# Multiphonon emission and capture barriers from optical and thermal trap energies

**Aim.** An electron trap in a storage nitride is described by two energies: the thermal energy $W_\mathrm{th}$ and the optical energy $W_\mathrm{opt}$, both for ionization to the conduction band edge. For linear coupling to one classical lattice mode they fix the barriers for emission, $B_e$, and for capture, $B_c$:

$$B_e=\frac{W_\mathrm{opt}^2}{4(W_\mathrm{opt}-W_\mathrm{th})},\qquad B_c=\frac{(W_\mathrm{opt}-2W_\mathrm{th})^2}{4(W_\mathrm{opt}-W_\mathrm{th})}.$$

## 1. Premises and conventions

1. The trap has two charge states: occupied (electron bound) and empty (electron in the conduction band).
2. One lattice coordinate $Q$ couples to the trap. It is classical and harmonic, with stiffness $K>0$.
3. The energy of the bound electron is linear in $Q$. The energy of the band electron does not depend on $Q$. Hence $K$ is the same in both charge states.
4. The electronic transition takes place at fixed $Q$ and conserves energy. The coupling that causes it is weak enough for its effect on the two energy curves to be left out.
5. There is no applied field, and the band edge does not shift with temperature.

Zero of energy: empty trap, lattice at rest in its equilibrium for the empty trap, electron at rest at the band edge. Zero of $Q$: that same equilibrium.

Definitions:

- $W_\mathrm{th}$ is the energy difference between the two relaxed states, minimum to minimum. It is positive for a trap whose relaxed occupied state lies below the zero of energy.
- $W_\mathrm{opt}$ is the energy needed to lift the electron to the band edge at fixed $Q$, starting from the relaxed occupied state.
- $B_e$ is the energy that the lattice must take up, starting from the relaxed occupied state, to reach a configuration where emission to the band edge conserves energy.
- $B_c$ is the corresponding energy for capture from the band edge, starting from the relaxed empty state.

## 2. The two energy curves

With the electron at the band edge, the total energy is that of the lattice:

$$U_f(Q)=\tfrac12KQ^2 .$$

With the electron bound, its energy is $-\varepsilon-gQ$. Here $-\varepsilon$ is the level at $Q=0$ and $g$ is the coupling constant. The sign of $Q$ is chosen so that $g>0$. Then

$$U_b(Q)=\tfrac12KQ^2-gQ-\varepsilon .$$

The minimum of $U_b$ follows from $KQ-g=0$:

$$Q_0=\frac gK .$$

Define the relaxation energy

$$E_r=\frac{g^2}{2K}=\tfrac12KQ_0^2>0 .$$

In the scaled coordinate $x=Q/Q_0$ the terms become $\tfrac12KQ^2=E_rx^2$ and $gQ=2E_rx$. Completing the square gives

$$U_f=E_rx^2,\qquad U_b=E_r(x-1)^2-E_r-\varepsilon .$$

The empty trap relaxes to $x=0$, the occupied trap to $x=1$.

## 3. From the curves to the two trap energies

**Thermal energy.** The minima are $U_f(0)=0$ and $U_b(1)=-E_r-\varepsilon$. Their difference is

$$W_\mathrm{th}=\varepsilon+E_r .$$

The occupied curve can therefore be written

$$U_b=E_r(x-1)^2-W_\mathrm{th}.$$

**Optical energy.** At fixed $x=1$,

$$W_\mathrm{opt}=U_f(1)-U_b(1)=E_r+W_\mathrm{th}.$$

**Inversion.** The parameters of the curves follow from the two trap energies:

$$E_r=W_\mathrm{opt}-W_\mathrm{th},\qquad \varepsilon=W_\mathrm{th}-E_r=2W_\mathrm{th}-W_\mathrm{opt}.$$

Since $E_r>0$, the model requires $W_\mathrm{opt}>W_\mathrm{th}$.

The quantity $\varepsilon$ is the vertical distance from the band edge down to the bound level when the lattice is relaxed around the empty trap. The same distance is $W_\mathrm{opt}$ when the lattice is relaxed around the occupied trap. The two differ by

$$W_\mathrm{opt}-\varepsilon=2E_r .$$

## 4. The crossing point

Define the vertical gap between the curves:

$$\Delta(x)=U_f-U_b=E_rx^2-E_r(x-1)^2+W_\mathrm{th}=2E_rx-E_r+W_\mathrm{th}.$$

The quadratic terms cancel because both curves have the same stiffness. The gap is linear in $x$, so it has one zero:

$$x_c=\frac{E_r-W_\mathrm{th}}{2E_r}=\frac{W_\mathrm{opt}-2W_\mathrm{th}}{2(W_\mathrm{opt}-W_\mathrm{th})}.$$

By premise 4, a transition between the bound state and the band edge without a photon takes place at $x_c$.

## 5. The barriers

**Capture.** The lattice starts at $x=0$ on $U_f$. This parabola rises monotonically from its minimum to $x_c$, so the highest energy on the way is that at $x_c$:

$$B_c=U_f(x_c)-U_f(0)=E_rx_c^2=\frac{(E_r-W_\mathrm{th})^2}{4E_r}.$$

Insert $E_r=W_\mathrm{opt}-W_\mathrm{th}$:

$$\boxed{B_c=\frac{(W_\mathrm{opt}-2W_\mathrm{th})^2}{4(W_\mathrm{opt}-W_\mathrm{th})}}$$

**Emission.** The lattice starts at $x=1$ on $U_b$, which also rises monotonically from its minimum to $x_c$. With

$$1-x_c=\frac{E_r+W_\mathrm{th}}{2E_r}$$

the barrier is

$$B_e=U_b(x_c)-U_b(1)=E_r(1-x_c)^2=\frac{(E_r+W_\mathrm{th})^2}{4E_r}.$$

Since $E_r+W_\mathrm{th}=W_\mathrm{opt}$,

$$\boxed{B_e=\frac{W_\mathrm{opt}^2}{4(W_\mathrm{opt}-W_\mathrm{th})}}$$

**Difference.** From $(E_r+W_\mathrm{th})^2-(E_r-W_\mathrm{th})^2=4E_rW_\mathrm{th}$,

$$B_e-B_c=W_\mathrm{th}.$$

Both barriers end at the same point of the diagram, and their starting points differ by $W_\mathrm{th}$. Because $B_c\ge0$, the emission barrier is never below $W_\mathrm{th}$.

## 6. Barrierless capture and the two sides of it

For $W_\mathrm{th}>0$ the position of the crossing distinguishes three cases.

| Condition | Relaxation energy | Crossing | Capture barrier |
|---|---|---|---|
| $W_\mathrm{opt}<2W_\mathrm{th}$ | $E_r<W_\mathrm{th}$ | $x_c<0$ | $B_c>0$ |
| $W_\mathrm{opt}=2W_\mathrm{th}$ | $E_r=W_\mathrm{th}$ | $x_c=0$ | $B_c=0$ |
| $W_\mathrm{opt}>2W_\mathrm{th}$ | $E_r>W_\mathrm{th}$ | $0<x_c<\tfrac12$ | $B_c>0$ |

In the first case the crossing lies beyond the empty-trap minimum, as seen from the occupied one. In the third it lies between the minima; the bound $x_c<\tfrac12$ follows from $x_c=\tfrac12-W_\mathrm{th}/(2E_r)$. In the middle case the occupied curve passes through the minimum of the empty curve. Capture then needs no lattice energy, and $B_e=W_\mathrm{th}$.

Now hold $W_\mathrm{th}$ fixed and vary $W_\mathrm{opt}$. Differentiation gives

$$\left(\frac{\partial B_e}{\partial W_\mathrm{opt}}\right)_{W_\mathrm{th}}=\frac{2W_\mathrm{opt}(W_\mathrm{opt}-W_\mathrm{th})-W_\mathrm{opt}^2}{4(W_\mathrm{opt}-W_\mathrm{th})^2}=\frac{W_\mathrm{opt}(W_\mathrm{opt}-2W_\mathrm{th})}{4(W_\mathrm{opt}-W_\mathrm{th})^2}.$$

The derivative is negative below $W_\mathrm{opt}=2W_\mathrm{th}$ and positive above. The emission barrier thus has its minimum at the barrierless point. Since $B_c=B_e-W_\mathrm{th}$, the capture barrier has the same derivative.

At fixed $W_\mathrm{opt}$,

$$\left(\frac{\partial B_e}{\partial W_\mathrm{th}}\right)_{W_\mathrm{opt}}=\frac{W_\mathrm{opt}^2}{4(W_\mathrm{opt}-W_\mathrm{th})^2}.$$

For $W_\mathrm{opt}\to W_\mathrm{th}$ at fixed $W_\mathrm{th}>0$, both barriers diverge. The relaxation energy then goes to zero, the two parabolas differ by a vertical shift, and the crossing moves to infinity.

How do the two barriers change with the optical energy when the thermal energy stays fixed? The plot shows $B_e$ and $B_c$ against $W_\mathrm{opt}$ for an assumed $W_\mathrm{th}=$ 1.0 eV. Both curves have their minimum at $W_\mathrm{opt}=2W_\mathrm{th}$, where $B_c$ vanishes and $B_e$ touches $W_\mathrm{th}$, and they rise more steeply towards small $W_\mathrm{opt}$ than towards large.

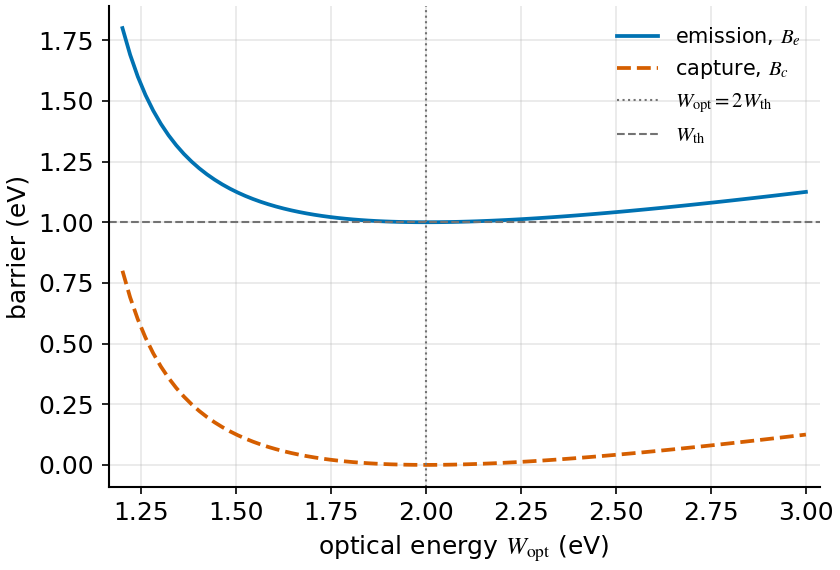

## 7. Why the barriers enter Boltzmann factors

Let the lattice be in thermal equilibrium at temperature $T$ while the trap is occupied. The classical distribution of $x$ is

$$p_b(x)=\sqrt{\frac{E_r}{\pi k_BT}}\,\exp\!\left[-\frac{E_r(x-1)^2}{k_BT}\right].$$

Its mean is 1 and its variance is $k_BT/(2E_r)$. The gap $\Delta$ is linear in $x$ with slope $2E_r$. It is therefore Gaussian too, with

$$\langle\Delta\rangle_b=W_\mathrm{opt},\qquad \sigma^2=(2E_r)^2\frac{k_BT}{2E_r}=2E_rk_BT .$$

The probability density of the gap at $\Delta=0$ is

$$P_b(0)=\frac{1}{\sqrt{4\pi E_rk_BT}}\exp\!\left[-\frac{W_\mathrm{opt}^2}{4E_rk_BT}\right]=\frac{e^{-B_e/k_BT}}{\sqrt{4\pi E_rk_BT}} .$$

For the empty trap the distribution of $x$ has the same width and is centred at $x=0$. The mean gap is then $\varepsilon=2W_\mathrm{th}-W_\mathrm{opt}$, and

$$P_f(0)=\frac{1}{\sqrt{4\pi E_rk_BT}}\exp\!\left[-\frac{(2W_\mathrm{th}-W_\mathrm{opt})^2}{4E_rk_BT}\right]=\frac{e^{-B_c/k_BT}}{\sqrt{4\pi E_rk_BT}} .$$

The prefactors cancel in the ratio:

$$\frac{P_b(0)}{P_f(0)}=e^{-(B_e-B_c)/k_BT}=e^{-W_\mathrm{th}/k_BT}.$$

This is the Boltzmann factor for the energy difference of the relaxed states, as detailed balance demands for one bound level and one level at the band edge.

**Slope of an Arrhenius plot.** Let the emission rate $r$ into one level at the band edge be $P_b(0)$ times a factor that does not depend on temperature. With $\beta=1/(k_BT)$,

$$\ln r=\text{const}+\tfrac12\ln\beta-\beta B_e,\qquad -\frac{d\ln r}{d\beta}=B_e-\tfrac12k_BT .$$

The slope differs from $B_e$ by $\tfrac12k_BT$, which comes from the width of the gap distribution.

## 8. States above the band edge

Let the band electron have energy $E\ge0$ above the edge. The condition for emission becomes $\Delta(x)+E=0$. This replaces $W_\mathrm{th}$ by $W_\mathrm{th}+E$ in the crossing condition at unchanged $E_r$, so the emission barrier is

$$B_e(E)=\frac{(W_\mathrm{opt}+E)^2}{4E_r}.$$

It increases with $E$, since $W_\mathrm{opt}+E>0$. The edge gives the lowest emission barrier.

For capture from energy $E$ the lattice must supply $(W_\mathrm{th}-E_r+E)^2/(4E_r)$. The electron brings $E$ with it. The total energy above the zero is

$$E+\frac{(W_\mathrm{th}-E_r+E)^2}{4E_r}=\frac{(W_\mathrm{opt}+E)^2}{4E_r}-W_\mathrm{th}.$$

This equals $B_e(E)-W_\mathrm{th}$ and also increases with $E$. For $E_r>W_\mathrm{th}$ the lattice part vanishes at $E=E_r-W_\mathrm{th}$. The total energy is nevertheless lowest at the edge, where it equals $B_c$.

## 9. What thermal data alone leave open

Suppose $B_e$ and $B_c$ are known. Their difference gives $W_\mathrm{th}$. The emission formula then becomes a quadratic equation for the optical energy:

$$W_\mathrm{opt}^2-4B_eW_\mathrm{opt}+4B_eW_\mathrm{th}=0 .$$

Its solutions are

$$W_\mathrm{opt}=2B_e\pm2\sqrt{B_e(B_e-W_\mathrm{th})}=2B_e\pm2\sqrt{B_eB_c}.$$

In terms of the relaxation energy the same equation reads

$$E_r^2-(4B_e-2W_\mathrm{th})E_r+W_\mathrm{th}^2=0 .$$

The product of its two roots is $W_\mathrm{th}^2$. For $B_c>0$ one root therefore lies below $W_\mathrm{th}$ and the other above. The minus sign belongs to $W_\mathrm{opt}<2W_\mathrm{th}$, the plus sign to $W_\mathrm{opt}>2W_\mathrm{th}$. Two traps with different lattice coupling can thus share both barriers; the optical energy tells them apart.

## 10. Numerical illustration: a model trap in silicon-rich nitride

Take a model trap with the assumed energies $W_\mathrm{th}=$ 1.0 eV and $W_\mathrm{opt}=$ 1.8 eV, at a temperature of 400 K. The results are those of the model.

**Lattice parameters.** The relaxation energy is

$E_r=W_\mathrm{opt}-W_\mathrm{th}=$ 0.800 eV.

The level depth at the empty-trap equilibrium is

$\varepsilon=2W_\mathrm{th}-W_\mathrm{opt}=$ 0.200 eV.

It is positive, so $W_\mathrm{opt}<2W_\mathrm{th}$ and the crossing lies beyond the empty-trap minimum, at

$x_c=$ −0.125.

**Barriers.**

| Quantity | Formula | Value |
|---|---|---|
| Emission barrier | $W_\mathrm{opt}^2/(4E_r)$ | 1.0125 eV |
| Capture barrier | $(W_\mathrm{opt}-2W_\mathrm{th})^2/(4E_r)$ | 12.5 meV |
| Difference | $B_e-B_c$ | 1 eV |

The difference reproduces $W_\mathrm{th}$.

**Thermal weights.** At this temperature $k_BT=$ 34.5 meV, which exceeds the capture barrier. The Boltzmann factors are

- emission: $e^{-B_e/k_BT}=$ 1.75 × 10⁻¹³,
- capture: $e^{-B_c/k_BT}=$ 0.696.

The gap of the empty trap has the mean $\varepsilon$ and the standard deviation $\sigma=\sqrt{2E_rk_BT}=$ 0.235 eV. Since $\sigma>\varepsilon$, the crossing lies within one standard deviation of the mean.

**Sensitivity.** The derivatives of Section 6 are

- $\partial B_e/\partial W_\mathrm{opt}=$ −0.141,
- $\partial B_e/\partial W_\mathrm{th}=$ 1.27.

To first order, an error in $W_\mathrm{th}$ changes the emission barrier more than an equal error in $W_\mathrm{opt}$.

**The partner trap.** The same two barriers also follow from the second root of Section 9, $W_\mathrm{opt}=2B_e+2\sqrt{B_eB_c}=$ 2.25 eV, with the same $W_\mathrm{th}$. The assumed optical energy selects the first root and with it the weaker lattice coupling.

**Result.** The model trap emits to the band edge over a barrier of 1.0125 eV and captures from the band edge over a barrier of 12.5 meV.